# Does the rise of resistance with frequency fix the fall of inductance?

**Question.** I'm modelling a microstrip over a 1 µm copper plane. At low frequency the return current spreads across the plane, and at high frequency it crowds under the line. The series resistance $R(\omega)$ therefore goes up while the series inductance $L(\omega)$ goes down. I was told that the two changes are tied together by

$$\int_0^\infty\frac{R(\omega)-R(0)}{\omega^2}\,d\omega=\frac{\pi}{2}\,\bigl[L(0)-L(\infty)\bigr].$$

Is this true, where does it come from, and can it be checked on a concrete microstrip?

---

**Answer.** Yes. It follows from the fact that every redistribution of current acts as a passive, magnetically coupled $RL$ loop.

## Premises and conventions

Phasors vary as $e^{j\omega t}$, $\omega\ge 0$ is the angular frequency, and $s=j\omega$. The loop has impedance $Z=V/I=R(\omega)+j\omega L(\omega)$, with $R$ and $L$ real.

1. The system is magnetoquasistatic: displacement current is dropped. $L(\infty)$ means the limit $\omega\to\infty$ within this model.
2. The conductors are linear, with constant positive resistivity, and the permeability is real and constant.
3. The conductors are divided into finitely many filaments, each with uniform current density. The infinite case is treated after the proof.

The independent currents are the port current $I$ and a column $\mathbf i$ of internal mesh currents, which circulate without passing through the port. In these coordinates the resistance and inductance matrices are real and symmetric. They are also positive definite, because any nonzero current pattern dissipates power and stores magnetic energy.

## Step 1: measure redistribution from the DC pattern

Write the resistance matrix in blocks: $R_{11}$ for the port current, $\mathbf r$ for the coupling, and $\mathcal R$ for the internal meshes. At DC the internal meshes have no source, so

$$\mathbf r I+\mathcal R\,\mathbf i=0,\qquad \mathbf i=-\mathcal R^{-1}\mathbf r\,I .$$

Define new internal currents as the departure from this pattern, $\mathbf i'=\mathbf i+\mathcal R^{-1}\mathbf r I$. Transforming the voltages so that power is preserved leaves the source column as $(V,\mathbf 0)$. The resistive coupling vanishes, since it becomes $\mathbf r-\mathcal R\mathcal R^{-1}\mathbf r=0$. The port resistance becomes $R_0=R_{11}-\mathbf r^T\mathcal R^{-1}\mathbf r$.

Let $L_0$, $\boldsymbol\ell$ and $\mathcal L$ be the corresponding blocks of the transformed inductance matrix. The circuit equations are then

$$V=(R_0+sL_0)I+s\,\boldsymbol\ell^T\mathbf i',\qquad
0=s\,\boldsymbol\ell I+(\mathcal R+s\mathcal L)\mathbf i'.$$

Solving the second for $\mathbf i'$ and inserting it in the first gives

$$Z(s)=R_0+sL_0-s^2\,\boldsymbol\ell^T(\mathcal R+s\mathcal L)^{-1}\boldsymbol\ell .$$

One factor of $s$ comes from inducing the redistribution, and the other from its voltage back at the port.

## Step 2: separate the relaxation modes

Two real symmetric positive definite matrices can be diagonalised together. There are real vectors $\mathbf u_k$ with

$$\mathcal L\mathbf u_k=\tau_k\mathcal R\mathbf u_k,\qquad
\mathbf u_j^T\mathcal R\mathbf u_k=\delta_{jk},\qquad \tau_k>0 .$$

Hence $(\mathcal R+s\mathcal L)^{-1}=\sum_k\mathbf u_k\mathbf u_k^T/(1+s\tau_k)$. With $b_k=(\boldsymbol\ell^T\mathbf u_k)^2\ge 0$ and $s=j\omega$,

$$Z=R_0+j\omega L_0+\omega^2\sum_k\frac{b_k}{1+j\omega\tau_k}.$$

Multiplying numerator and denominator by $1-j\omega\tau_k$ separates the real and imaginary parts:

$$R(\omega)=R_0+\sum_k\frac{\omega^2b_k}{1+\omega^2\tau_k^2},\qquad
L(\omega)=L_0-\sum_k\frac{b_k}{\tau_k}\,\frac{\omega^2\tau_k^2}{1+\omega^2\tau_k^2}.$$

Setting $\omega\to0$ identifies $R_0=R(0)$ and $L_0=L(0)$. Every fraction grows with $\omega$, so $R$ never falls and $L$ never rises. The limit $\omega\to\infty$ gives

$$L(0)-L(\infty)=\sum_k\frac{b_k}{\tau_k}.$$

## Step 3: integrate

Dividing the resistance rise by $\omega^2$ leaves a sum of Lorentzians, which is finite at $\omega=0$. For each mode,

$$\int_0^\infty\frac{b_k\,d\omega}{1+\omega^2\tau_k^2}
=\frac{b_k}{\tau_k}\Bigl[\arctan(\omega\tau_k)\Bigr]_0^\infty
=\frac{\pi}{2}\,\frac{b_k}{\tau_k}.$$

Summing over $k$ and using the inductance fall from Step 2,

$$\boxed{\int_0^\infty\frac{R(\omega)-R(0)}{\omega^2}\,d\omega=\frac{\pi}{2}\bigl[L(0)-L(\infty)\bigr]}$$

**Infinitely many modes.** Suppose the mode expansion has countably many terms and $\sum_k b_k/\tau_k$ is finite. The resistance sum converges at each $\omega$, because $\omega\tau_k/(1+\omega^2\tau_k^2)\le 1/2$ bounds it by $(\omega/2)\sum_k b_k/\tau_k$. All terms are non-negative, so Tonelli's theorem permits integration term by term. Monotone convergence gives the same limit for the inductance. The sum rule therefore holds here too.

## The microstrip: crowding in the return plane

Take a bus of identical parallel microstrips with pitch $P$, all carrying the same current $I$ at height $h$ above a common plane. Each line returns its current through its own width $P$ of plane. The model has these further premises:

- Each strip is represented by a line current with constant resistance. Its self-inductance is assigned a finite constant, which cancels from all differences below.
- The plane is a thin sheet of thickness $t$ and resistivity $\rho$, with current uniform through its thickness and sheet resistance $R_s=\rho/t$.
- The permeability is $\mu_0$ everywhere, and currents flow along $z$ and don't vary with $z$.

With $k_n=2\pi n/P$, the line currents are equivalent to the current per width

$$\frac{I}{P}\Bigl[1+2\sum_{n\ge1}\cos k_nx\Bigr]$$

at height $h$. Write the plane's current per width as $K(x)=-I/P+\sum_{n\ge1}K_n\cos k_nx$. Its constant term carries the full return current.

A current sheet $K_n\cos k_nx$ produces the vector potential $A_z=(\mu_0K_n/2k_n)\,e^{-k_n|y|}\cos k_nx$ at distance $|y|$. This solves Laplace's equation away from the sheet and has the required jump $-\mu_0K_n\cos k_nx$ in $\partial A_z/\partial y$. The scalar potential is uniform across the plane, because no current flows sideways. Thus Ohm's law, $R_sK=E_z$, gives for $n\ge1$

$$R_sK_n=-\frac{j\omega\mu_0}{2k_n}\Bigl(K_n+\frac{2I}{P}e^{-k_nh}\Bigr).$$

Its solution is

$$K_n=-\frac{2I}{P}e^{-k_nh}\,\frac{j\omega\tau_n}{1+j\omega\tau_n},\qquad
\tau_n=\frac{\mu_0}{2k_nR_s}=\frac{\mu_0P}{4\pi nR_s}.$$

At DC all $K_n$ vanish and the return current is uniform. As $\omega\to\infty$ the sum for $K$ at $x=0$ is geometric, and the current directly under the line reaches $\coth(\pi h/P)$ times its DC value. That is the crowding.

At the line, each $K_n$ adds $j\omega(\mu_0/2k_n)e^{-k_nh}K_n/I$ to the impedance per length. Inserting $K_n$ turns this into $\omega^2b_n/(1+j\omega\tau_n)$, the form found in Step 2, with

$$b_n=\frac{2R_s}{P}\,\tau_n^2\,q^n,\qquad q=e^{-4\pi h/P}.$$

Here $b_n$, $R$ and $L$ are per unit length. Since $b_n/\tau_n=\mu_0q^n/(2\pi n)$, the logarithmic series gives

$$L(0)-L(\infty)=-\frac{\mu_0}{2\pi}\ln(1-q),$$

and the geometric series gives

$$R(\infty)-R(0)=\frac{2R_s}{P}\,\frac{q}{1-q}.$$

The inductance fall contains no resistivity. A larger $\rho$ raises the resistance step and moves it to higher frequency, while the integral weighted by $1/\omega^2$ stays fixed.

## Numerical illustration

Let the plane be 1 µm thick, with $h=$ 5 µm and $P=$ 100 µm. The copper plane is given an assumed resistivity of 2 × 10⁻⁸ Ω m, so the resistances and frequencies below belong to this model.

The sheet resistance is 0.0200 Ω, and the slowest mode has $\tau_1=$ 0.500 ns. The fully crowded current density under the line is 6.42 times the DC value. From DC to the high-frequency limit, the resistance rises by 0.457 Ω/mm and the inductance falls by 0.152 nH/mm.

The table follows the change with frequency $f=\omega/2\pi$. Its last column is the share of the sum-rule integral collected between zero and $\omega$, which Step 3 gives as

$$\frac{2}{\pi}\,\frac{\sum_n(b_n/\tau_n)\arctan(\omega\tau_n)}{\sum_n b_n/\tau_n}.$$

| $f$ (GHz) | $R(\omega)-R(0)$ (Ω/mm) | $L(0)-L(\omega)$ (nH/mm) | Share of integral |
|---|---|---|---|
| 0.1 | 0.0229 | 0.0104 | 0.161 |
| 1 | 0.327 | 0.125 | 0.734 |
| 10 | 0.454 | 0.152 | 0.970 |

The mode sums are cut after 80 terms. The factors multiplying $q^n$ decrease with $n$, so the omitted part is at most a fraction $q^N$ of each full sum, with $N$ the number of terms kept. Here that bound is 1.5 × 10⁻²².

At which frequencies do the resistance rise, the inductance fall and the sum-rule integral build up? The plot shows each as a fraction of its full value, for $h=$ 5 µm, $P=$ 100 µm, $t=$ 1 µm and the assumed resistivity of 2 × 10⁻⁸ Ω m. The inductance fall runs ahead of the resistance rise, while the integral starts to build up at lower frequencies than either and is the last to approach its full value.

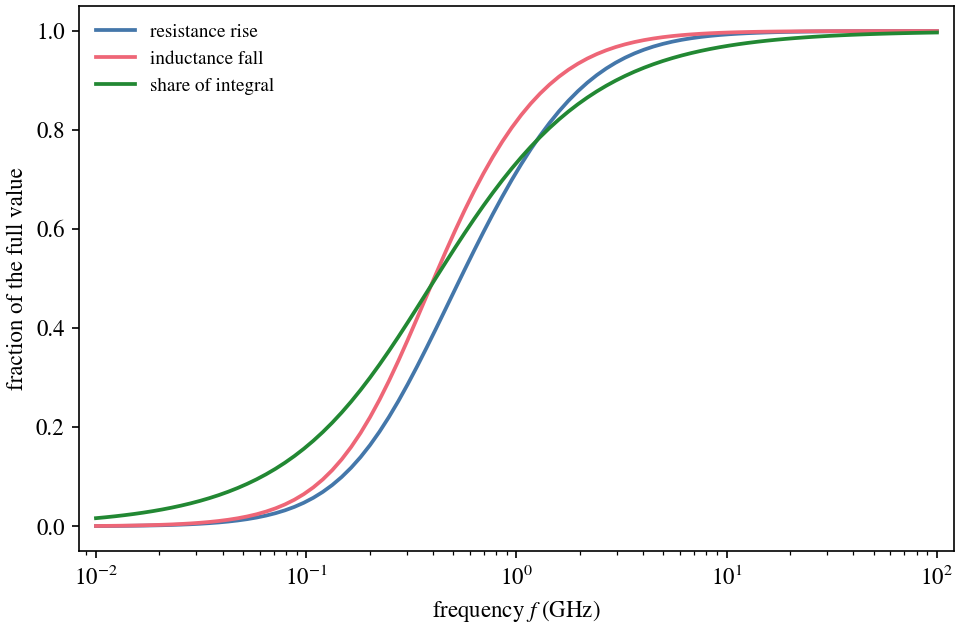

Finally, numerical integration of the resistance rise gives

$\displaystyle\int_0^\infty\frac{R(\omega)-R(0)}{\omega^2}\,d\omega=$ 0.2395 nH/mm,

and the inductance side gives

$\displaystyle\frac{\pi}{2}\,[L(0)-L(\infty)]=$ 0.2395 nH/mm.